## Local response of the hydrogen electron

In a uniform field growing as $e^{ut}$, a free electron has the polarizability $4/u^2$ (Rydberg atomic units). For the electron of hydrogen, $u^2\alpha(iu)/4$ is therefore its displacement relative to that of a free electron, and rises to 1 as inertia outweighs binding. Local models assign each density element a frequency $\omega$ and a responding share $u^2/(\omega^2+u^2)$. Andersson, Langreth and Lundqvist (ALL) take the plasma frequency, $\omega=\omega_p$, inside a cutoff radius, here that of a spin-polarized gas. Vydrov and Van Voorhis (VV) take $\omega^2=\omega_g^2+\omega_p^2/3$ everywhere, with a gap $\omega_g$ containing a fitted parameter.

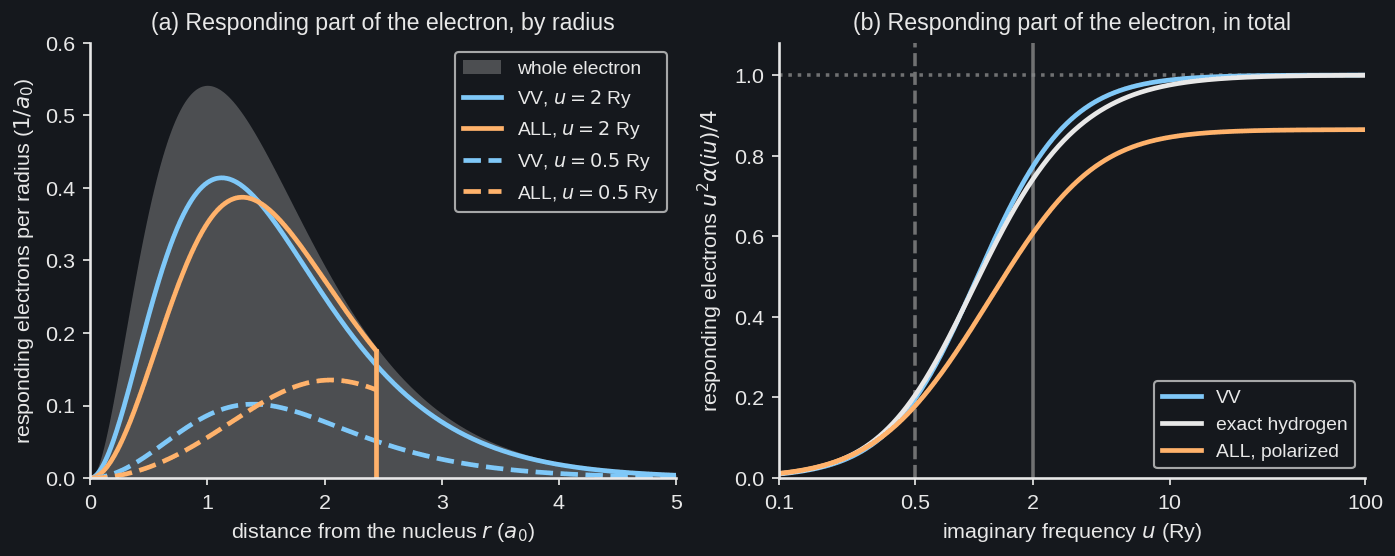

At $u=0.5$ Ry (dashed curves in a), the ALL electron responds mostly in its outer region, the VV electron further in. The totals in (b) still lie close together, because the ALL surplus between the crossing and the cutoff in (a) makes up for most of what ALL lacks on either side: nearer the nucleus and in the tail beyond the cutoff.

At $u=2$ Ry (solid curves), the profiles have grown but cross at the same radius $r_\times$. The shares are equal where the two local frequencies are equal, whatever the value of $u$:

$$\omega_g^2=\tfrac23\,\omega_p^2(r_\times),\qquad \omega_p=4e^{-r}\ \text{Ry},$$

with $r$ in $a_0$. For this density $\omega_g$ is the same at every radius, so the crossing measures it: $\omega_g=4\sqrt{2/3}\,e^{-r_\times}$. The radius read from (a) gives about 0.8 Ry, close to the true 1s–2p excitation energy of 0.75 Ry.

By then the ALL response just inside the cutoff almost fills the grey density. Further growth must come from nearer the nucleus, and the tail beyond the edge never joins. The orange plateau in (b) is thus the fraction of the electron enclosed by the vertical edge in (a); its distance from the dotted line is the charge left outside. The VV and exact curves both approach the full electron.